Dear colleague,

For three identical Drude atoms on an equilateral triangle of side $R$, the fourth-order three-body (Bade) energy is $-75\alpha/(22R^3)$ times the third-order Axilrod–Teller–Muto (ATM) energy. Below I derive this ratio, follow it into its limits, and evaluate it for a model of your Ca₃.

**The two terms**

Take three isotropic harmonic oscillators in their ground state, coupled as point dipoles without retardation, overlap or exchange. In Gaussian units the static polarizability $\alpha_j$ is a volume. With resonance frequency $\omega_j$, the polarizability at imaginary frequency $i\xi$ is $a_j=\alpha_j/(1+\xi^2/\omega_j^2)$. The coupling matrix $T$ has blocks $T_{jj}=0$ and $T_{jk}=(3\mathbf n\mathbf n^{\mathsf T}-1)/R_{jk}^3$, where $\mathbf n$ is the unit vector joining the atoms.

Let $a$ be the diagonal matrix of the $a_j$. Then $\det(1-aT)$ is the product of $\Omega^2+\xi^2$ over the coupled mode frequencies $\Omega$, divided by the same product for uncoupled atoms. Since $\int_0^\infty\ln[(\Omega^2+\xi^2)/(\omega^2+\xi^2)]\,d\xi=\pi(\Omega-\omega)$, the shift of the zero-point energy is

$$E=\frac{\hbar}{2\pi}\int_0^\infty\ln\det(1-aT)\,d\xi=-\frac{\hbar}{2\pi}\sum_{n\ge2}\frac1n\int_0^\infty\operatorname{Tr}(aT)^n\,d\xi .$$

The series converges if all eigenvalues of $aT$ at $\xi=0$ have modulus below one.

Each trace sums closed walks between atoms. At third order six walks circle the triangle. With interior angles $\theta_j$, each has the tensor trace $-3(1+3\cos\theta_A\cos\theta_B\cos\theta_C)/(R_{AB}R_{BC}R_{CA})^3$, giving the ATM term

$$E_3=\frac{3\hbar}{\pi}\,\frac{1+3\cos\theta_A\cos\theta_B\cos\theta_C}{(R_{AB}R_{BC}R_{CA})^3}\int_0^\infty a_Aa_Ba_C\,d\xi .$$

At fourth order, walks such as ABAB belong to the pair energies. Four walks of type ABAC visit A twice and both other atoms once. Because $T_{jk}^2=(1+3\mathbf n\mathbf n^{\mathsf T})/R_{jk}^6$, each has the tensor trace $9(1+\cos^2\theta_A)/(R_{AB}R_{AC})^6$. The Bade term is therefore

$$E_4=-\frac{9\hbar}{2\pi}\,\frac{1+\cos^2\theta_A}{R_{AB}^6R_{AC}^6}\int_0^\infty a_A^2a_Ba_C\,d\xi+\text{cyclic terms}.$$

The integrands are positive, so $E_4$ is attractive for every geometry.

**Dimensions**

For identical atoms, with $R=R_{BC}$, dimensional analysis leaves $E/\hbar\omega$ as a function of the shape and of $x=\alpha/R^3$. Order $n$ scales as $\hbar\omega x^n$, so $\rho=E_4/E_3$ is proportional to $x$ and independent of $\omega$.

The integrals are $3\pi\alpha^3\omega/16$ and $5\pi\alpha^4\omega/32$, making the prefactors $\tfrac9{16}\alpha^3\hbar\omega$ and $-\tfrac{45}{64}\alpha^4\hbar\omega$. For the equilateral triangle,

$$E_3=\frac{99}{128}\hbar\omega x^3,\qquad E_4=-\frac{675}{256}\hbar\omega x^4,\qquad \rho=-\frac{75}{22}x .$$

**Small and large coupling**

For this triangle we can sum all orders. The modes have $\Omega=\omega\sqrt{1-\lambda x}$, with $\lambda$ the eigenvalues of $R^3T$. Out-of-plane dipoles give $-2,1,1$; the symmetric radial and tangential patterns give $-7/2$ and $5/2$. The conditions $\operatorname{Tr}T=0$ and $\operatorname{Tr}T^2=36/R^6$ fix the remaining two degenerate pairs at $(1\pm3\sqrt5)/4$. An isolated dimer has $\lambda=\pm2,\pm1,\pm1$. The nonadditive energy is

$$\Delta E=\frac{\hbar\omega}{2}\Big[\sum_{\rm trimer}\big(\sqrt{1-\lambda x}-1\big)-3\sum_{\rm dimer}\big(\sqrt{1-\lambda x}-1\big)\Big].$$

Expanding for small $x$ recovers both terms and supplies the next:

$$\frac{\Delta E}{E_3}=1-\frac{75}{22}x+\frac{1295}{176}x^2+O(x^3).$$

Three thresholds follow as $x$ grows:

- The radial mode puts a branch point at $x=-2/7$, so the radius of convergence is $2/7$, or 0.286.
- The sum $E_3+E_4$ vanishes at $x=22/75$, or 0.293, outside that radius. Solving $\Delta E=0$ numerically puts the sign change at 0.327 instead.
- The tangential mode softens at $x=2/5$, beyond which there is no ground state. Just below, $\Delta E=\Delta E|_{x=2/5}+\tfrac12\hbar\omega\sqrt{1-5x/2}+O(2/5-x)$.

**Shape**

Keep the base $R$, give both legs the length $L$, and put $t=R/2L$. Then $\cos\theta_B=\cos\theta_C=t$ and $\cos\theta_A=1-2t^2$, so

$$\rho=-\frac52x\,\frac{1+t^2+64t^6(1-2t^2+2t^4)}{1+3t^2-6t^4}.$$

For a distant apex, $\rho=-\tfrac52x\,[1-2t^2+O(t^4)]$. Both energies fall as $L^{-6}$, so you cannot suppress the ratio by pulling one atom away.

Near the linear chain, $\rho=\tfrac{165}{2}x\,[1-\tfrac4{11}(1-t^2)+\dots]$, and both terms attract. The crossover lies at $t^2=(3+\sqrt{33})/12$, an apex angle of 117.2°. There $E_3$ vanishes and the Bade term leads the three-body energy.

**One different atom**

Return to the equilateral triangle and give A the polarizability $s\alpha$ and frequency $r\omega$. With $u=\xi/\omega$, $p=r^2/(r^2+u^2)$ and $q=1/(1+u^2)$, partial fractions give

$$J=\int_0^\infty pq^2du=\frac{\pi r(r+2)}{4(r+1)^2},\quad \int_0^\infty p^2q^2du=(1-\eta)J,\quad \int_0^\infty pq^3du=\Big(\frac34+\frac\eta2\Big)J,$$

where $\eta=1/[(r+1)(r+2)]$. Hence

$$\rho=-\frac{15}{11}x\Big[s(1-\eta)+\frac32+\eta\Big].$$

For a slow atom the bracket is $2+s/2+\tfrac34(s-1)r+O(r^2)$; for a fast one it is $s+\tfrac32-(s-1)/r^2+O(r^{-3})$. It is halfway between its limits at $\eta=1/4$, where $r$ is 0.562. For $s=1$ the frequency mismatch drops out.

The part linear in $s$ comes from the walks that visit A twice. It is the correction at small $s$ and the leading part at large $s$. The crossover, $s=(3/2+\eta)/(1-\eta)$, falls from 4 to 3/2 as $r$ increases.

**Numbers for your triangle**

Represent Ca₃ by identical oscillators with an assumed polarizability of 25 Å³ and an assumed $\hbar\omega$ of 3 eV; the results belong to this model.

| $R$ (Å) | $x$ | $E_3$ (meV) | $E_4$ (meV) | $\rho$ | $\Delta E/E_3$ |
|---|---|---|---|---|---|
| 4 | 0.391 | 138 | −184 | −1.33 | −0.958 |
| 5 | 0.200 | 18.6 | −12.7 | −0.682 | 0.467 |
| 6 | 0.116 | 3.60 | −1.42 | −0.395 | 0.673 |
| 8 | 0.0488 | 0.270 | −0.0450 | −0.166 | 0.848 |
| 12 | 0.0145 | 0.00703 | −3.47 × 10⁻⁴ | −0.0493 | 0.952 |

As you shrink the triangle, the Bade term cancels a tenth of the ATM term at 9.48 Å. The series stops converging at 4.44 Å, the two terms cancel at 4.40 Å, $\Delta E$ changes sign at 4.24 Å, and stability ends at 3.97 Å.

In the first row the model is stable but its series diverges, so you need the mode sum, which is attractive there. In the other four rows the series converges, and $\Delta E$ lies between $E_3+E_4$ and $E_3$: the ATM term overestimates the repulsion, and adding the Bade term overcorrects it.

The comparison of the mode sum with its truncated series extends to all couplings up to the stability limit: the plot shows $\Delta E$ and the sums through third, fourth and fifth order for the equilateral triangle, each divided by $E_3$ so that it depends on $x$ alone. Inside the radius of convergence, $\Delta E$ stays between $E_3+E_4$ and $E_3$. Beyond it, $\Delta E$ changes sign at $x$ = 0.327 and drops steeply as the tangential mode softens, while the sum through fifth order turns upward and stays repulsive.

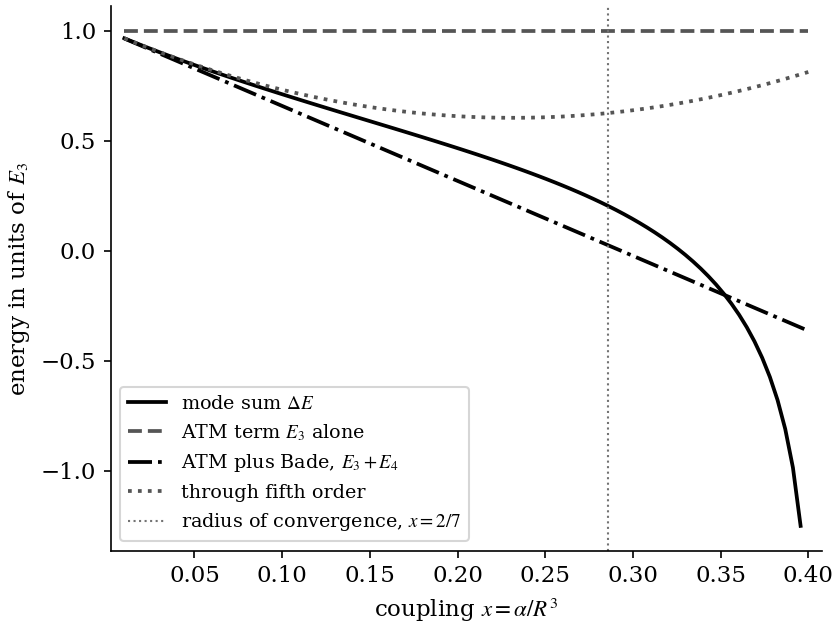

